Apparent barrier of a disordered Si-SiO₂ interface

Consider oxygen insertion into Si-Si bonds at an interface where each site has its own barrier. If the barriers follow a Gaussian of mean E and standard deviation s, the mean initial rate per site R and the apparent barrier A are

R = ν exp[−E/(k_B T) + s²/(2 k_B² T²)]
A = E − s²/(k_B T)

Both hold under two conditions derived below: the barriers that dominate the rate must lie well above zero on the scale of s, and the interface must contain enough sites to sample them.

Premises and conventions

P1. The interface has N insertion sites that act in parallel. Insertion at one site changes neither the barrier nor the oxidant supply at another. Each site reacts at most once.

P2. A site with barrier ε reacts with the first-order rate r(ε) = ν exp(−βε), where β = 1/(k_B T). The prefactor ν is the same for all sites and independent of temperature. It contains the oxidant occupancy next to a site, which is held constant.

P3. The barriers are independent draws from a Gaussian with parameters E > 0 and s > 0, restricted to ε > 0. Strain and bond disorder enter through E and s, which do not depend on temperature.

The standard normal density is φ(u) = exp(−u²/2)/√(2π), and Φ(u) is its integral from −∞ to u. The normalised barrier density is then

f(ε) = exp[−(ε − E)²/(2s²)] / [s √(2π) Φ(E/s)],   ε > 0.   (1)

The denominator contains Φ(E/s) because this is the share of the full Gaussian that lies above zero. Where the text says "with the cut dropped", the full Gaussian is used; E and s are then exactly its mean and standard deviation. Angle brackets ⟨ ⟩ denote the average over f. Two abbreviations are used throughout:

X = βs = s/(k_B T),   A₀ = E − βs² = E − s²/(k_B T).

The apparent barrier is defined as the local Arrhenius slope of the initial rate:

A = −d ln R/dβ = k_B T² d ln R/dT.   (2)

The two forms agree because dβ = −dT/(k_B T²).

Step 1. The initial rate is the arithmetic mean of the site rates

By P1 and P2, a site with rate r is still unreacted at time t with probability exp(−rt). The expected unreacted fraction is U(t) = ⟨exp(−rt)⟩. The mean rate per original site is therefore

J(t) = −dU/dt = ⟨r exp(−rt)⟩.   (3)

The derivative may be taken inside the average because 0 < r < ν for every positive barrier. At t = 0 the exponential equals 1, so

R = J(0) = ⟨r⟩ = ν ⟨exp(−βε)⟩.   (4)

Step 2. Complete the square

The average in (4) contains the exponent −(ε − E)²/(2s²) − βε. Since ε − A₀ = (ε − E) + βs²,

(ε − A₀)² = (ε − E)² + 2βs²(ε − E) + β²s⁴.

Division by −2s² gives

−(ε − A₀)²/(2s²) = −(ε − E)²/(2s²) − β(ε − E) − β²s²/2.

Rearranged, this is

−(ε − E)²/(2s²) − βε = −(ε − A₀)²/(2s²) − βE + β²s²/2.   (5)

The Boltzmann factor thus moves the centre of the Gaussian from E down to A₀ and leaves its width s unchanged. The product f(ε) r(ε) shows how the initial rate is distributed over barriers. When A₀ lies well above zero on the scale of s, A₀ is therefore the centre of the dominant barriers.

Step 3. Integrate

Insert (5) into (4) and substitute u = (ε − A₀)/s. The lower limit ε = 0 becomes u = −z, with z = A₀/s. By the symmetry of φ, the integral of φ from −z to ∞ is Φ(z). Hence

R = ν exp(−βE + β²s²/2) Φ(z)/Φ(E/s).   (6)

Because z < E/s and Φ increases, the last factor is below 1. Because Φ(E/s) < 1, it is above Φ(z) = 1 − Φ(−z). Dropping it therefore overestimates R, and the quantity removed from the factor 1 is smaller than Φ(−z). When A₀ is positive and z is large, Φ(−z) tends to zero and

R = ν exp[−E/(k_B T) + s²/(2 k_B² T²)].   (7)

This is the first result. Relative to a site with barrier E, disorder multiplies the mean initial rate by exp(X²/2).

Step 4. Differentiate

The logarithm of (6) is

ln R = ln ν − βE + β²s²/2 + ln Φ(z) − ln Φ(E/s).

Here z = E/s − βs, so dz/dβ = −s, and d ln Φ(z)/dz = φ(z)/Φ(z). The first and last terms do not depend on β. Definition (2) gives

A = E − βs² + s φ(z)/Φ(z) = A₀ + s φ(z)/Φ(z).   (8)

For large positive z the last term tends to zero, which leaves the second result:

A = E − s²/(k_B T).   (9)

Step 5. What the apparent barrier averages

Direct differentiation of R = ν⟨exp(−βε)⟩ gives

A = ⟨rε⟩/⟨r⟩.   (10)

The apparent barrier is the mean barrier weighted by the site rates. Every barrier in f is positive, so A is positive at every temperature. Formula (9), in contrast, gives zero or a negative number once k_B T ≤ s²/E. In that range the cut at ε = 0 shapes the dominant barriers, and (8) replaces (9).

On cooling, formula (9) first follows the full result (8), then separates from it and passes through zero at 363 K, while (8) stays positive. Both are plotted against temperature for s = 0.25 eV and an assumed E = 2.0 eV. Towards high temperature the two curves merge and rise towards E.

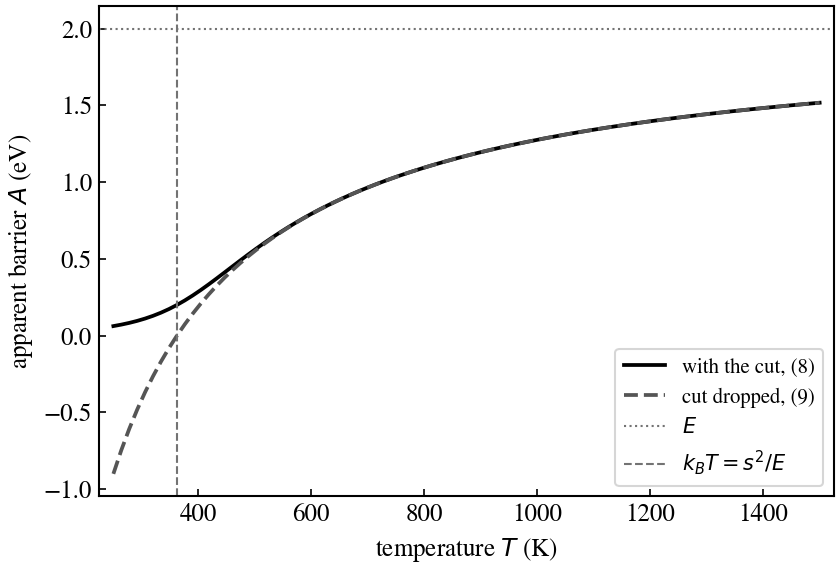

Step 6. Reading an Arrhenius plot

With the cut dropped, ln R = ln ν − βE + β²s²/2 is a parabola in β with second derivative s². Its slope depends on temperature. Between two inverse temperatures β₁ and β₂ the secant gives

−[ln R(β₂) − ln R(β₁)]/(β₂ − β₁) = E − s²(β₁ + β₂)/2.   (11)

The tangent at one temperature has its own intercept. Write R = ν_app exp(−βA) and insert (7) and (9):

ln ν_app = ln ν − βE + β²s²/2 + β(E − βs²) = ln ν − X²/2.

Thus ν_app = ν exp(−X²/2). The reduced barrier A belongs with this reduced prefactor. Combining A with the site prefactor ν would overestimate R by the factor exp(X²/2). The barrier that reproduces R together with ν is instead

E_eff = −k_B T ln(R/ν) = E − s²/(2 k_B T).   (12)

It lies halfway between E and A₀.

Step 7. When the low-barrier tail is sampled

With the cut dropped, the rate-weighted density is symmetric about A₀. Half of R therefore comes from sites with ε < A₀. The share of sites in that range is

p = Φ((A₀ − E)/s) = Φ(−X),   (13)

and an interface of N sites holds Np of them on average.

The scatter between interfaces follows from the second moment. Since r² = ν² exp(−2βε), the integral of Step 3 applies with β replaced by 2β:

⟨r²⟩ = ν² exp(−2βE + 2β²s²) Φ(z − X)/Φ(E/s).

With E/s = z + X, division by the square of (6) gives

⟨r²⟩/R² = exp(X²) Φ(z − X) Φ(z + X)/Φ(z)².   (14)

The ratio of Φ factors is at most 1. To show this, use φ′(u) = −u φ(u):

d² ln Φ(u)/du² = −[φ(u)/Φ(u)] [u + φ(u)/Φ(u)].

For any real u, s[u + φ(u)/Φ(u)] is the mean of a Gaussian centred at su with width s and restricted to positive values. It is positive, so ln Φ is concave. The point z is the midpoint of z − X and z + X, and concavity gives Φ(z − X)Φ(z + X) ≤ Φ(z)². Hence ⟨r²⟩ ≤ R² exp(X²).

For one interface the sample mean rate is R_N = (r₁ + … + r_N)/N. The draws are independent, so its variance is (⟨r²⟩ − R²)/N, and its relative standard deviation obeys

σ(R_N)/R ≤ √{[exp(X²) − 1]/N}.   (15)

The apparent barrier of the same interface is A_N = Σ rᵢεᵢ / Σ rᵢ, by the differentiation that led to (10). Subtracting A gives

A_N − A = [N⁻¹ Σ rᵢ(εᵢ − A)] / R_N.

By (10) each term of the numerator has mean zero. As N grows, R_N tends to R by the law of large numbers, and the central limit theorem applies to the numerator. The leading variance of A_N is therefore ⟨r²(ε − A)²⟩/(N R²).

Now drop the cut. The weight f r² is a Gaussian of width s centred at E − 2βs² = A − βs². The mean square of ε − A under it is s² + β²s⁴ = s²(1 + X²), and its total weight is R² exp(X²). Thus, to leading order in 1/N,

σ(A_N) = s exp(X²/2) √[(1 + X²)/N].   (16)

The tail is sampled when (15) is small compared with 1 and (16) is small compared with s²/(k_B T).

Step 8. How long the rate remains initial

Sites with low barriers react first, so J(t) falls. From exp(−rt) ≥ 1 − rt and (3),

J(t) ≥ R − t⟨r²⟩ ≥ R[1 − Rt exp(X²)].   (17)

The relative drop stays below a tolerance δ as long as Rt ≤ δ exp(−X²). The same inequality gives a reacted fraction 1 − U(t) ≤ Rt. In this time window the reacted fraction is therefore at most δ exp(−X²).

Numerical illustration: a strained nanowire interface

The model interface has s = 0.25 eV and is held at 1100 °C, or T = 1373.15 K. The mean barrier E = 2.0 eV and the prefactor ν = 10¹³ s⁻¹ are assumed. The silicon core is an assumed cylinder of diameter 10 nm and length 100 nm, with an assumed density of 5 × 10¹⁴ insertion sites per cm² on its side surface. The results belong to this model.

Thermal energy and disorder:
k_B T = 0.1183 eV
X = s/(k_B T) = 2.11

Mean initial rate, from (7):
enhancement exp(X²/2) = 9.32
R = 4.25 × 10⁶ s⁻¹ per site

Apparent barrier, from (9):
s²/(k_B T) = 0.528 eV
A = 2.0 eV − 0.528 eV = 1.47 eV

The barrier that reproduces R together with ν is E_eff = 1.74 eV, from (12).

Positivity of the dominant barriers:
z = A₀/s = 5.89
Φ(−z) = 1.96 × 10⁻⁹, the bound on the change in the factor of (6)
s φ(z)/Φ(z) = 2.97 × 10⁻⁹ eV, the barrier correction in (8)

Sampling:
N = π × diameter × length × site density = 1.57 × 10⁴
share of sites below A₀: p = 1.73 %
mean number of these sites: Np = 272
relative scatter of the rate, bound (15): 7.39 %
scatter of the apparent barrier, from (16): 0.043 eV

Integration with the cut retained reproduces the leading-order scatter (16) within 1 percent. This scatter is less than one tenth of the barrier lowering s²/(k_B T).

Initial range: for a tolerated rate drop δ = 0.1, the window of Step 8 ends at a reacted fraction of at most 0.115 %.

At 1100 °C the disordered model interface thus has an apparent barrier of 1.47 eV, which is 0.528 eV below its mean site barrier.